\textbf{Question.} In relativistic Kohn--Sham theory the orbitals solve a Dirac equation, so I expect the four-current to contain a sum over the whole negative-energy sea. How is that sum defined, in what way does it diverge, and what is left once the divergence is removed? Does the remainder change the total charge of a hydrogen atom, and how far does it move the $1s$ level?

\textbf{Answer.} The sea enters through the charge-symmetric current. To first order in the Kohn--Sham potential, its density is a logarithmically divergent multiple of the Laplacian of that potential plus a finite remainder. The first part is absorbed into the charge. The second is the Uehling density, which integrates to zero.

\subsection*{Premises and conventions}

Set $\hbar=c=1$ and use Gaussian units, so that the squared elementary charge is a dimensionless coupling, called $\alpha_0$ before renormalisation and $\alpha$ after it. The electron mass is $m$, and $\boldsymbol\alpha,\beta$ are the Dirac matrices in the standard representation. Densities count electrons, and potentials are potential energies of an electron. Fourier transforms are $f(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$.

\begin{enumerate}
\item The orbitals solve a static Dirac equation without vector potential,
\begin{equation}
h\phi_i=\varepsilon_i\phi_i,\qquad h=-i\boldsymbol\alpha\cdot\nabla+\beta m+v_s(\mathbf r).
\end{equation}
\item No eigenvalue crosses zero as $v_s$ is switched on. The Kohn--Sham state is the determinant in which all negative-energy orbitals and a finite set, ``occ'', of positive-energy orbitals are filled.
\item The potential $v_s$ vanishes at infinity and is the sum of nuclear, Hartree and exchange-correlation parts. Writing the last as the Coulomb potential of a source $n_{xc}$, we have
\begin{equation}\label{poisson}
-\nabla^2v_s=4\pi\alpha_0\,(n-n_N+n_{xc}),
\end{equation}
where $n_N$ is the proton density. Both $n_N$ and $n_{xc}$ are taken as given, independent of the cutoff introduced below, and of finite total absolute charge.
\item The vacuum term is kept to first order in $v_s$.
\end{enumerate}

\subsection*{1. The charge-symmetric current}

Expand the field as $\hat\psi=\sum_i\hat c_i\phi_i$ and put $A^\mu=(1,\boldsymbol\alpha)$. The charge-symmetric current is the commutator
\begin{equation}
\hat\jmath^{\,\mu}=\tfrac12\sum_{a,b}A^\mu_{ab}\,[\hat\psi_a^\dagger,\hat\psi_b],
\end{equation}
with spinor indices $a,b$. In a determinant with occupations $f_i$, the anticommutation rules give $\langle\hat c_i^\dagger\hat c_j\rangle=f_i\delta_{ij}$ and $\langle\hat c_j\hat c_i^\dagger\rangle=(1-f_i)\delta_{ij}$. Hence
\begin{equation}
j^\mu=(n,\mathbf j)=\sum_i\left(f_i-\tfrac12\right)\phi_i^\dagger A^\mu\phi_i .
\end{equation}
By premise 2, each negative-energy orbital has weight $\tfrac12$, and each positive-energy orbital has weight $-\tfrac12$, raised by 1 if it is occupied. The time component is therefore
\begin{equation}\label{split}
\begin{aligned}
n&=n_{\rm occ}+n_{\rm vac},\qquad n_{\rm occ}=\sum_{\rm occ}|\phi_i|^2,\\
n_{\rm vac}&=\frac12\Big[\sum_{\varepsilon_i<0}|\phi_i|^2-\sum_{\varepsilon_i>0}|\phi_i|^2\Big].
\end{aligned}
\end{equation}
The last sum runs over all positive-energy orbitals, bound and occupied ones included.

Two symmetries constrain the vacuum term, provided the sums are cut off in a way that respects them. Time reversal pairs each orbital with one of equal energy and opposite $\phi^\dagger\boldsymbol\alpha\phi$, so $\mathbf j_{\rm vac}=0$. Charge conjugation, $\phi\to i\beta\alpha_y\phi^*$, turns an orbital of energy $\varepsilon$ in $v_s$ into one of energy $-\varepsilon$ in $-v_s$ with the same $|\phi|^2$. Thus $n_{\rm vac}$ is odd in $v_s$ and vanishes for $v_s=0$.

\subsection*{2. First order in the potential}

Let $P_\pm$ project onto the positive and negative spectrum of $h$. Then Eq.~\eqref{split} reads $n_{\rm vac}=\tfrac12\operatorname{tr}\langle\mathbf r|P_--P_+|\mathbf r\rangle$, with the trace over spinor indices. Since $P_++P_-=1$, the changes obey $\delta P_+=-\delta P_-$, and
\begin{equation}
n_{\rm vac}(\mathbf r)=\operatorname{tr}\langle\mathbf r|\delta P_-|\mathbf r\rangle .
\end{equation}
Mixing negative-energy states among themselves leaves $P_-$ unchanged. First-order perturbation theory in the free states therefore gives
\begin{equation}\label{dP}
\delta P_-=-\sum_{\varepsilon_i<0}\,\sum_{\varepsilon_j>0}
\frac{|j\rangle\langle j|v_s|i\rangle\langle i|+\text{h.c.}}{\varepsilon_j-\varepsilon_i}.
\end{equation}
The free states of momentum $\mathbf k$ have energies $\pm E$, with $E=\sqrt{k^2+m^2}$, and spinor projectors
\begin{equation}
\Lambda_\pm(\mathbf k)=\frac12\Big(1\pm\frac{\boldsymbol\alpha\cdot\mathbf k+\beta m}{E}\Big).
\end{equation}
The component $v_s(\mathbf q)$ connects $\mathbf k'=\mathbf p-\mathbf q/2$, of energy $\pm E'$, to $\mathbf k=\mathbf p+\mathbf q/2$. The four Dirac matrices are traceless, anticommute and square to one, so
\begin{equation}
\operatorname{tr}[\Lambda_+(\mathbf k)\Lambda_-(\mathbf k')]
=\operatorname{tr}[\Lambda_-(\mathbf k)\Lambda_+(\mathbf k')]
=1-\frac{\mathbf k\cdot\mathbf k'+m^2}{EE'}.
\end{equation}
The two terms of Eq.~\eqref{dP} thus contribute equally, and $n_{\rm vac}(\mathbf q)=\chi(q)\,v_s(\mathbf q)$ with
\begin{equation}\label{chi}
\chi(q)=-2\int\frac{d^3p}{(2\pi)^3}\,
\frac{EE'-\mathbf k\cdot\mathbf k'-m^2}{EE'\,(E+E')}.
\end{equation}

\subsection*{3. The momentum integral}

Introduce $W=E+E'$, $D=E-E'$ and $s=W^2-q^2$. Here $s\ge4m^2$ is the squared invariant mass of the virtual electron--positron pair. From $q^2=k^2+k'^2-2\,\mathbf k\cdot\mathbf k'$, the numerator in Eq.~\eqref{chi} is
\begin{equation}
EE'-\mathbf k\cdot\mathbf k'-m^2=\tfrac12(q^2-D^2).
\end{equation}
The relations $E^2-E'^2=2\,\mathbf p\cdot\mathbf q$ and $E^2+E'^2=2p^2+q^2/2+2m^2$ fix the components of $\mathbf p$ along and across $\mathbf q$:
\begin{equation}
p_\parallel=\frac{WD}{2q},\qquad
p_\perp^2=\frac14\Big(s-4m^2-\frac{sD^2}{q^2}\Big).
\end{equation}
The condition $p_\perp^2\ge0$ restricts $D$ to $|D|\le qb$, where $b=\sqrt{1-4m^2/s}$. After integration over the azimuth, the Jacobian gives
\begin{equation}
d^3p\to\pi\,dp_\parallel\,d(p_\perp^2)
=\pi\,\frac{W^2-D^2}{4q}\,dW\,dD=\frac{\pi EE'}{q}\,dW\,dD .
\end{equation}
The factor $EE'$ cancels, leaving
\begin{equation}
\chi(q)=-\frac1{8\pi^2q}\int\frac{dW}{W}\int_{-qb}^{qb}(q^2-D^2)\,dD .
\end{equation}
The inner integral equals $\tfrac43q^3b\,(1+2m^2/s)$, and $dW/W=ds/[2(s+q^2)]$. The remaining integral diverges at large $s$, so I restrict the pair mass to $\sqrt s\le M$. This cutoff is unchanged by reversing the momenta or interchanging the two particles, and so respects both symmetries of step 1. Then
\begin{equation}
\chi(q)=-\frac{q^2}{12\pi^2}\int_{4m^2}^{M^2}\frac{ds}{s+q^2}
\sqrt{1-\frac{4m^2}{s}}\,\Big(1+\frac{2m^2}{s}\Big).
\end{equation}
Substituting $\sqrt s=\kappa=2mt$ and $T=M/2m$ gives
\begin{equation}\label{chit}
\begin{aligned}
\chi(q)&=-\frac{q^2}{6\pi^2}\int_1^Tdt\,u(t)\,\frac{\kappa^2}{\kappa^2+q^2},\\
u(t)&=\Big(1+\frac1{2t^2}\Big)\frac{\sqrt{t^2-1}}{t^2}.
\end{aligned}
\end{equation}

\subsection*{4. Isolating the divergence}

Insert $\kappa^2/(\kappa^2+q^2)=1-q^2/(\kappa^2+q^2)$ into Eq.~\eqref{chit}. This yields $\chi=-Cq^2+\chi_R$, with
\begin{equation}
C=\frac1{6\pi^2}\int_1^Tu\,dt,\qquad
\chi_R(q)=\frac{q^4}{6\pi^2}\int_1^T\frac{u\,dt}{\kappa^2+q^2}.
\end{equation}
The first integral is elementary:
\begin{equation}
\int_1^Tu\,dt=\ln\!\big(T+\sqrt{T^2-1}\big)-\frac{\sqrt{T^2-1}}{T}+\frac{(T^2-1)^{3/2}}{6T^3}.
\end{equation}
For large $T$ it approaches $\ln 2T-\tfrac56$. Multiplication by $-q^2$ is the Laplacian in real space, so for $M\gg m$
\begin{equation}\label{main}
n_{\rm vac}=C\,\nabla^2v_s+n_U,\qquad
C=\frac1{6\pi^2}\Big(\ln\frac Mm-\frac56\Big),
\end{equation}
where $n_U(\mathbf q)=\chi_R(q)\,v_s(\mathbf q)$ defines the Uehling density.

The remainder $\chi_R$ converges. Indeed $(tu)^2=1-3/(4t^4)-1/(4t^6)$, so $u\le1/t$, and the part of the integral beyond $T$ adds at most $q^4/(12\pi^2M^2)$ to $\chi_R$. From here on I drop this cutoff dependence by setting $T=\infty$ in $\chi_R$.

\subsection*{5. Charge renormalisation}

Put Eq.~\eqref{main} into Eq.~\eqref{poisson}, abbreviate $S=n_{\rm occ}-n_N+n_{xc}$, and move the Laplacian to the left:
\begin{equation}
-(1+4\pi\alpha_0C)\,\nabla^2v_s=4\pi\alpha_0\,(S+n_U).
\end{equation}
Division by the bracket restores the form of Poisson's equation,
\begin{equation}\label{ren}
-\nabla^2v_s=4\pi\alpha\,(S+n_U),\qquad
\alpha=\frac{\alpha_0}{1+4\pi\alpha_0C}.
\end{equation}
Equivalently,
\begin{equation}
\frac1\alpha=\frac1{\alpha_0}+\frac2{3\pi}\Big(\ln\frac Mm-\frac56\Big).
\end{equation}
We hold $\alpha$ fixed and let $\alpha_0$ depend on $M$, taking $M$ in the range $4\pi\alpha C<1$ where $\alpha_0$ is positive. The cutoff has then disappeared from the equation for $v_s$, and the renormalised vacuum four-current is $(n_U,\mathbf 0)$.

\subsection*{6. The remainder carries no net charge}

Define
\begin{equation}\label{Pi}
\Pi(q)=\frac{4\pi\alpha\,\chi_R(q)}{q^2}
=\frac{2\alpha}{3\pi}\int_1^\infty dt\,u\,\frac{q^2}{\kappa^2+q^2}.
\end{equation}
In Fourier space Eq.~\eqref{ren} gives $n_U=\Pi\,(S+n_U)$. Wherever $\Pi<1$, therefore,
\begin{equation}\label{solved}
n_U(\mathbf q)=\frac{\Pi}{1-\Pi}\,S(\mathbf q),\qquad
v_s(\mathbf q)=\frac{4\pi\alpha\,S(\mathbf q)}{q^2\,(1-\Pi)}.
\end{equation}
The substitution $b=\sqrt{1-1/t^2}$ gives
\begin{equation}\label{moment}
\int_1^\infty\frac{u\,dt}{t^2}=\frac12\int_0^1b^2(3-b^2)\,db=\frac25 .
\end{equation}
Dropping $q^2$ from the denominator in Eq.~\eqref{Pi} then shows that $0\le\Pi\le\alpha q^2/(15\pi m^2)$. By premises 2 and 3, $S(\mathbf q)$ is bounded, so
\begin{equation}
\int n_U\,d^3r=\lim_{q\to0}n_U(\mathbf q)=0 .
\end{equation}
Because $\Pi(0)=0$, Eq.~\eqref{solved} also shows that $\alpha$ is the coupling between charges at large separation. This identifies it with the fine-structure constant.

The ratio $\Pi(q)$ of the Uehling density to the total source $S+n_U$ is plotted against $q/m$ for $1/\alpha$ = 137.036, together with its bound $\alpha q^2/(15\pi m^2)$. For $q\ll2m$ the two curves coincide and $\Pi$ vanishes as $q^2$, which is why the remainder carries no net charge. Well above $q=2m$, $\Pi$ grows only logarithmically, and it stays far below 1 over the whole range shown.

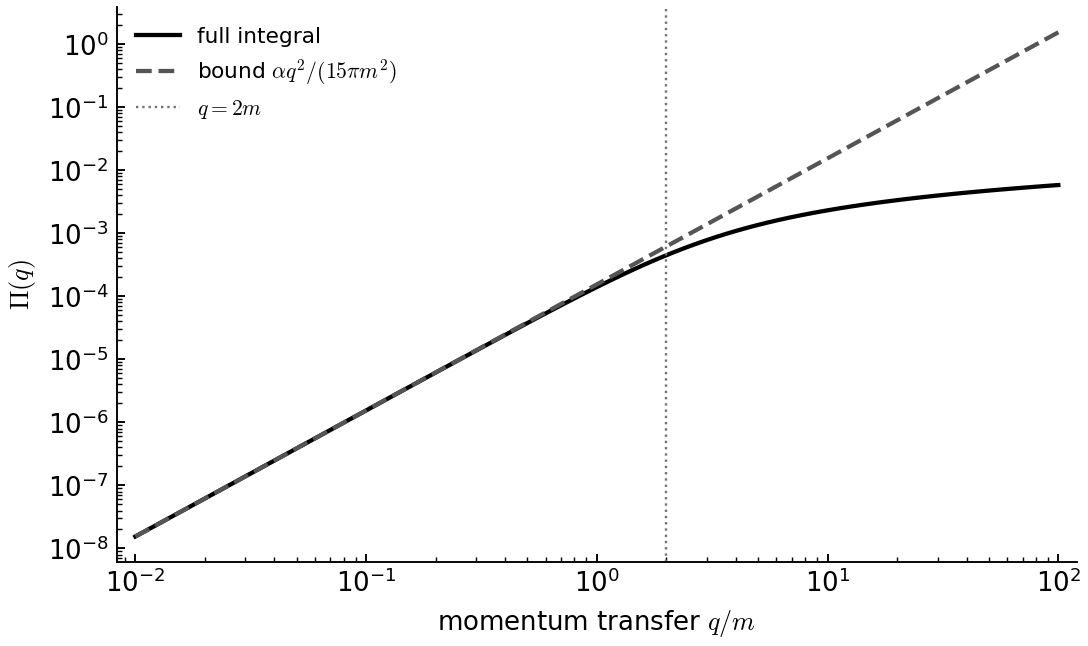

\subsection*{7. Hydrogen}

Model the proton as a fixed point charge, $n_N=\delta^3(\mathbf r)$, and assume $n_{xc}=-n_{\rm occ}$, so that the single electron does not repel itself. Then $S(\mathbf q)=-1$, and to first order in $\alpha$ we have $n_U(\mathbf q)=-\Pi(q)$. Since $1/(\kappa^2+q^2)$ is the transform of $e^{-\kappa r}/4\pi r$,
\begin{equation}
n_U(\mathbf r)=\frac{2\alpha}{3\pi}\int_1^\infty dt\,u(t)
\Big[\frac{\kappa^2e^{-\kappa r}}{4\pi r}-\delta^3(\mathbf r)\Big].
\end{equation}
The two terms in the bracket are kept together under the integral. For each $t$ they describe a cloud of excess electrons and an equal deficit at the proton, so the atom stays neutral. The excess number outside a radius $r>0$ is
\begin{equation}\label{N}
N(r)=\frac{2\alpha}{3\pi}\int_1^\infty dt\,u(t)\,(1+\kappa r)\,e^{-\kappa r}.
\end{equation}
By Eq.~\eqref{ren}, $n_U$ adds $4\pi\alpha\,n_U(\mathbf q)/q^2$ to the Coulomb potential $-\alpha/r$. In real space this is the Uehling potential,
\begin{equation}
v_U(r)=-\frac{\alpha}{r}\,\frac{2\alpha}{3\pi}\int_1^\infty dt\,u(t)\,e^{-2mtr}.
\end{equation}
The Dirac ground state in $-\alpha/r$ has the radial density
\begin{equation}
4\pi r^2|\phi_{1s}|^2=\frac{(2m\alpha)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2m\alpha r},
\qquad\gamma=\sqrt{1-\alpha^2}.
\end{equation}
Euler's gamma integral gives $\langle e^{-2mtr}/r\rangle=(m\alpha/\gamma)\,[\alpha/(\alpha+t)]^{2\gamma}$. With $c$ restored, the first-order level shift is
\begin{equation}\label{shift}
\Delta\varepsilon_{1s}=\langle v_U\rangle
=-\frac{2\alpha^3mc^2}{3\pi\gamma}\int_1^\infty dt\,u(t)\Big(\frac{\alpha}{\alpha+t}\Big)^{2\gamma}.
\end{equation}
By Eq.~\eqref{moment}, its leading term for $\alpha\to0$ is $-4\alpha^5mc^2/(15\pi)$.

Take $1/\alpha$ = 137.036 and $mc^2$ = 5.110 × 10⁵ eV. Equation~\eqref{N} places 2.19 × 10⁻⁴ excess electrons outside the radius $\hbar/mc$ = 386 fm, balanced by an equal deficit inside it. The leading term of the shift is −8.976 × 10⁻⁷ eV, and the full integral in Eq.~\eqref{shift} gives $\Delta\varepsilon_{1s}$ = −8.899 × 10⁻⁷ eV. In frequency units, the neutral vacuum density of this model lowers the $1s$ level by 215.2 MHz.